# Equal Bose and Fermi heat capacities at constant density of states: limits and scaling

**1. On "constant density of states".** Take $N$ noninteracting identical particles in equilibrium on an area $A$, with energy $\varepsilon=p^2/2m$ and $g_{\rm s}$ internal states. With energies counted from the band bottom, the number of states per unit area and energy is

$$D=\frac{g_{\rm s}m}{2\pi\hbar^2}\qquad(\varepsilon>0).$$

A Fermi gas (F) and a Bose gas (B) are compared at the same $D$, density $n=N/A$ and temperature $T$. In double signs the upper one belongs to fermions. Except where a finite ladder of levels is specified, $A\to\infty$ at fixed $n$ and $T$. The heat capacity $C_V$ is taken at fixed $N$ and $A$, the pressure $P$ is a force per length, $k$ is Boltzmann's constant and $z=e^{\mu/kT}$ is the fugacity. The Fermi energy $E_F=kT_F=n/D$ serves as the energy unit of both gases.

**2. On what dimensions decide.** The three quantities $n$, $D$ and $kT$ contain two independent dimensions, energy and area. They therefore form one independent pure number,

$$y=\frac{n}{DkT}=\frac{n\lambda^2}{g_{\rm s}}=\frac{T_F}{T},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mkT}}.$$

It follows that $C_V=Nk\,c(y)$ and $S=Nk\,s(y)$. High temperature, low density and large mass are one limit, $y\to0$; their opposites are the limit $y\to\infty$. Dimensions allow a different function $c$ for each statistics, so the equality needs the occupation numbers.

**3. On eliminating the fugacity.** Define

$$f_r(z)=\frac1{\Gamma(r)}\int_0^\infty\frac{x^{r-1}\,dx}{z^{-1}e^x+1},\qquad g_r(z)=\frac1{\Gamma(r)}\int_0^\infty\frac{x^{r-1}\,dx}{z^{-1}e^x-1}.$$

With $x=\varepsilon/kT$, counting the particles gives $y=f_1(z_F)=\ln(1+z_F)$ and $y=g_1(z_B)=-\ln(1-z_B)$. Hence

$$1+z_F=e^y=\frac1{1-z_B},\qquad \mu_{F,B}=\pm\frac{E_F}{2}+kT\ln\!\left(2\sinh\frac y2\right).$$

The difference $\mu_F-\mu_B=E_F$ is independent of temperature. Every finite $y$ has a solution $z_B<1$, so the Bose gas does not condense at any $T>0$.

**4. On Landen's identity.** The energy is $U=DA(kT)^2\Phi=NkT\,\Phi/y$, where $\Phi_F=f_2(z_F)$ and $\Phi_B=g_2(z_B)$. Integration by parts gives $z\,df_2/dz=f_1$ and $z\,dg_2/dz=g_1$, so that $d\Phi/dy=y\,d\ln z/dy$ for either gas. With a prime for $d/dy$,

$$\Phi_B'=b(y)\equiv\frac{y}{e^y-1},\qquad \Phi_F'=\frac{ye^y}{e^y-1}=b(y)+y.$$

Both $\Phi$ vanish at $y=0$. Integration yields Landen's identity in the form

$$g_2(z_B)=G(y)\equiv\int_0^y b(t)\,dt,\qquad f_2(z_F)=G(y)+\frac{y^2}{2}.$$

Thus $U_F-U_B=NkTy/2=NE_F/2$. At every temperature the two energies differ by the ground-state energy of the Fermi gas.

**5. On why the entropies agree too.** The grand potential is

$$-PA=\mp kTDA\int_0^\infty\ln\!\left(1\pm ze^{-\varepsilon/kT}\right)d\varepsilon,$$

and integration by parts turns this into $PA=U$. Euler's relation then reads $TS=2U-\mu N$. Between the two gases $2U$ differs by $NE_F$, and so does $\mu N$. The differences cancel in $S$. At fixed density $T\,d/dT=-y\,d/dy$, so $c=-ys'$, and both gases have

$$s=\frac{2G}{y}-\ln\left(1-e^{-y}\right),\qquad c=\frac{2G}{y}-\frac{y}{e^y-1}.\tag{1}$$

**6. On the shape of the curve.** Equation (1) gives $(yc)'=b-yb'$, and $yc$ vanishes at $y=0$. Evaluating the derivative leads to

$$c(y)=\frac1y\int_0^y w(t)\,dt,\qquad w(t)=\left[\frac{t/2}{\sinh(t/2)}\right]^2.\tag{2}$$

The function $w$ falls monotonically from 1 to 0, and $c$ is its mean over the interval from 0 to $y$. Consequently $w(y)<c(y)<1$, and $c$ decreases with $y$. The heat capacity rises with temperature toward $Nk$ without a maximum.

**7. On small $y$.** The expansion $b(t)=1-t/2+t^2/12-t^4/720+\dots$ converges for $|t|<2\pi$, the distance to the poles at $\pm2\pi i$. Integrating term by term gives

$$\frac{PA}{NkT}=1\pm\frac y4+\frac{y^2}{36}-\frac{y^4}{3600}+\dots,$$

$$s=2-\ln y+\frac{y^2}{72}+\dots,\qquad c=1-\frac{y^2}{36}+\frac{y^4}{1200}-\dots$$

Because $b(t)+t/2=(t/2)\coth(t/2)$ is even, the pressure series has no odd power beyond the first. The whole difference between the statistics sits in the second virial coefficient. That term adds the constant $\pm NE_F/4$ to $U$ and drops out of $C_V$. The quantum correction is therefore of first order in $y$ for the pressure and of second order for the heat capacity.

**8. On large $y$.** Write $b(t)=t\sum_{j\ge1}e^{-jt}$. Its integral over all positive $t$ is $\pi^2/6$, and subtracting the part beyond $y$ leaves

$$G=\frac{\pi^2}{6}-\sum_{j\ge1}\left(\frac yj+\frac1{j^2}\right)e^{-jy}.$$

Inserting this in (1) and keeping $j=1$ gives

$$c\simeq\frac{\pi^2}{3y}-\left(y+2+\frac2y\right)e^{-y},\qquad s\simeq\frac{\pi^2}{3y}-\left(1+\frac2y\right)e^{-y}.$$

The leading term is the linear law

$$C_V\simeq\frac{\pi^2}{3}Nk\frac{T}{T_F}=\gamma AT,\qquad \gamma=\frac{\pi^2}{3}Dk^2,$$

whose coefficient $\gamma$ does not contain the density. The relative deficit below this law is

$$\Delta=1-\frac{3yc}{\pi^2}\simeq\frac{3}{\pi^2}\left(y^2+2y+2\right)e^{-y}.\tag{3}$$

Every correction carries a factor $e^{-jy}$, so there is no $T^3$ term, nor any higher pure power. For the bosons the linear law arises because $\mu_B\simeq-kTe^{-y}$ vanishes exponentially, which leaves $U_B\simeq(\pi^2/6)DA(kT)^2$. The fermions have the same thermal energy on top of $NE_F/2$.

**9. On the separate parameters and their crossovers.** Equation (2) can be written $C_V/A=Dk^2T\int_0^y w\,dt$. Logarithmic differentiation, with the other two of $n$, $T$, $D$ and the area fixed, gives

$$\frac{\partial\ln C_V}{\partial\ln n}=\nu\equiv\frac{w(y)}{c(y)},\qquad \frac{\partial\ln C_V}{\partial\ln T}=\frac{\partial\ln C_V}{\partial\ln D}=1-\nu.$$

By comment 6, $0<\nu<1$. For small $y$, $w\simeq1-y^2/12$ and $\nu\simeq1-y^2/18$: the heat capacity counts particles and loses its dependence on mass and temperature. For large $y$, $w\simeq y^2e^{-y}$ and $\nu\simeq3y^3e^{-y}/\pi^2$: it is proportional to $g_{\rm s}mT$ and saturates in density.

The asymptotes $c=1$ and $c=\pi^2/3y$ meet at $y_*=\pi^2/3$, where (2) gives $c=$ 0.774. Solved for each parameter in turn, this crossover lies at

$$T_*=\frac{3T_F}{\pi^2},\qquad n_*=\frac{\pi^2}{3}DkT,\qquad m_*=\frac{6\hbar^2n}{\pi g_{\rm s}kT}.$$

Its width follows from a chosen relative tolerance, here 0.01, applied to each asymptote. Both $c$ and $yc$ are monotonic, so each tolerance boundary is a single point.

| Criterion | $y$ | $T/T_F$ |
|---|---|---|
| $1-c$ equals the tolerance | 0.603 | 1.66 |
| $\mu_F=0$, at $y=\ln2$ | 0.693 | 1.44 |
| asymptotes meet | 3.29 | 0.304 |
| $\nu=1/2$ | 3.62 | 0.276 |
| $\Delta$ equals the tolerance | 7.77 | 0.129 |

The interval in which neither asymptote meets the tolerance spans a factor of 12.9 in temperature.

Evaluating (2) at $y=T_F/T$ traces the whole crossover, shown here as $C_V/Nk$ at fixed density on a logarithmic temperature axis, with one curve serving both gases. It rises without a maximum and stays below both asymptotes, the linear law $\pi^2T/3T_F$ and the classical value 1. The gap is widest where they meet, at $T_*=$ 0.304 $T_F$, where $C_V/Nk$ is only 0.774.

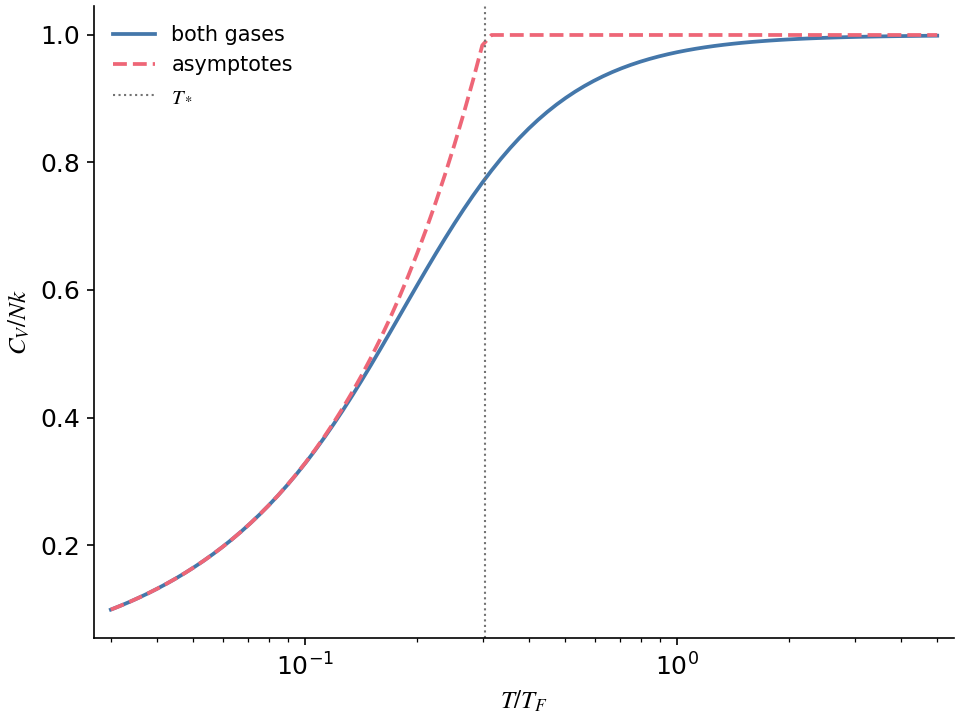

**10. On the subscript $V$.** Holding $P=D(kT)^2\Phi$ fixed imposes $d\ln T=-\Phi'\,dy/2\Phi$. Together with $s'=-c/y$, this gives $C_P/Nk=2c\Phi/(y\Phi')$. Both gases obey $2\Phi/y=c+\Phi'$, so

$$\frac{C_P}{Nk}=c+\frac{c^2}{\Phi'}.$$

Since $\Phi_F'=\Phi_B'+y$, the Bose gas has the larger $C_P$ at every $y>0$. For small $y$, $C_P/Nk\simeq2\mp y/2$. For large $y$, $(C_P-C_V)/Nk$ approaches $\pi^4/9y^3$ for fermions and $\pi^4e^y/9y^3$ for bosons. The equality of heat capacities thus belongs to the constraint of fixed area.

**11. On finite size.** Assume a ladder of nondegenerate levels $l\delta$, with $l=0,1,2,\dots$ and $\delta=1/DA=E_F/N$, in the canonical ensemble. The spacing supplies a second pure number, $\theta=\delta/kT=y/N$.

A boson state is a list $l_1\le\dots\le l_N$. Replacing $l_i$ by $l_i+i-1$ maps these lists one to one onto the fermion states and raises each energy by $\delta N(N-1)/2$. The two spectra differ by a constant, so $S$ and $C_V$ agree for every $N$.

With $l_0=0$, the gaps $d_i=l_i-l_{i-1}$ are independent nonnegative integers, and $\sum_i l_i=\sum_i(N-i+1)d_i$. The partition function factorises, and $C_V/k=\theta^2\,\partial^2\ln Z/\partial\theta^2$ becomes a sum:

$$Z_B=\prod_{j=1}^N\frac1{1-e^{-j\theta}},\qquad \frac{C_V}{k}=\sum_{j=1}^Nw(j\theta).$$

For $\theta\ll1$ the Euler–Maclaurin formula recovers (2) with its leading correction,

$$\frac{C_V}{k}=Nc(y)-\frac{1-w(y)}{2}+O(\theta).$$

If also $y\gg1$, this is $(\pi^2/3\theta)(1-\Delta)-1/2$, which lies below the linear law by the fraction $\Delta+3\theta/2\pi^2$. For $\theta\gg1$ and $N\ge2$, the first two terms of the sum give $C_V/k\simeq\theta^2e^{-\theta}(1+6e^{-\theta})$. The linear law on the ladder therefore occupies the window $\delta\ll kT\ll E_F$, whose ends stand in the ratio $N$.

**12. On a sloping density of states.** Return to the continuum, replace $D$ by $D(1+a\varepsilon)$ with $a>0$, and keep $E_F=n/D$ as the unit. The zero-temperature Fermi level $\mu_0$ satisfies $E_F=\mu_0+a\mu_0^2/2$, so $1+a\mu_0=\sqrt{1+2aE_F}$. For $kT\ll\mu_0$ the Sommerfeld expansion gives the linear law with the density of states at $\mu_0$:

$$C_{V,F}\simeq\gamma AT\sqrt{1+2aE_F}.$$

For bosons, $y=g_1+akT\,g_2$ with $g_2\le\pi^2/6$, so $1-z_B=e^{-g_1}$ still vanishes exponentially as $T\to0$. Setting $z_B=1$ in $U_B=DA(kT)^2(g_2+2akT\,g_3)$ and differentiating gives

$$C_{V,B}\simeq\gamma AT\left[1+\frac{18\,\zeta(3)}{\pi^2}\,akT\right],\qquad \lim_{T\to0}\frac{C_{V,F}}{C_{V,B}}=\sqrt{1+2aE_F},$$

where $\zeta$ is the Riemann zeta function. The limiting ratio is approximately $1+aE_F$ for small $aE_F$ and $\sqrt{2aE_F}\,(1+1/4aE_F)$ for large $aE_F$, with the crossover at $2aE_F=1$. Equality at low temperature requires the same density of states at the band bottom as at the Fermi level.

**13. On the size of these scales for a surface band.** Represent the Shockley state of Cu(111) by a model: one parabolic band of noninteracting electrons at fixed number, with $g_{\rm s}=2$, an assumed mass of 0.4 $m_e$ and an assumed Fermi energy of 0.4 eV. All results below belong to the model. Its Bose partner is a hypothetical gas with the same $D$ and $n$.

The model has $D=$ 1.67 × 10¹⁴ eV⁻¹ cm⁻², $n=$ 6.68 × 10¹³ cm⁻², $T_F=$ 4640 K and $\gamma=$ 6.54 × 10⁻⁹ J m⁻² K⁻². The linear law meets the tolerance of comment 9 up to 597 K, and the asymptotes cross at $T_*=$ 1410 K.

At 300 K the deficit (3) is 1.6 × 10⁻⁵. Reaching the crossover at that temperature would require lowering the density to $n_*=$ 1.42 × 10¹³ cm⁻². The energy per particle is 202.7 meV for the fermions and 2.75 meV for the bosons, whose chemical potential is −4.9 × 10⁻⁹ eV. The two gases share $C_V$, while $C_P/C_V$ is 1.014 for the fermions and 7.2 × 10⁴ for the bosons.

A ladder with the mean level spacing of a square patch of side 20 nm holds about 270 electrons and has $\delta/k=$ 17.4 K. At 300 K its heat capacity lies 0.88% below the linear law. In the continuum, an assumed slope $a=$ 0.5 eV⁻¹ at unchanged density makes the low-temperature ratio $C_{V,F}/C_{V,B}$ equal to 1.18.

**14. On crossing over by lowering the density.** For comparison take a model semiconductor channel with $g_{\rm s}=2$, an assumed mass of 0.2 $m_e$ and an assumed density of 10¹² cm⁻². Its Fermi temperature is 139 K. Equation (2) and the exponent of comment 9 give the following values, each valid for both statistics.

| Model | $T$ (K) | $y$ | $C_V/Nk$ | $C_V/A$ (J m⁻² K⁻¹) | $\partial\ln C_V/\partial\ln T$ |
|---|---|---|---|---|---|
| surface band | 77 | 60.3 | 0.0546 | 5.04 × 10⁻⁷ | 1.000 |
| surface band | 300 | 15.5 | 0.213 | 1.96 × 10⁻⁶ | 1.000 |
| channel | 20 | 6.94 | 0.465 | 6.42 × 10⁻⁸ | 0.900 |
| channel | 77 | 1.80 | 0.918 | 1.27 × 10⁻⁷ | 0.163 |
| channel | 300 | 0.463 | 0.994 | 1.37 × 10⁻⁷ | 0.012 |

At 20 K and 77 K the channel lies inside the crossover interval. At 300 K the two models lie on opposite sides of it: within the tolerance, the channel has $C_V=Nk$ and the surface band has $C_V=(\pi^2/3)NkT/T_F$.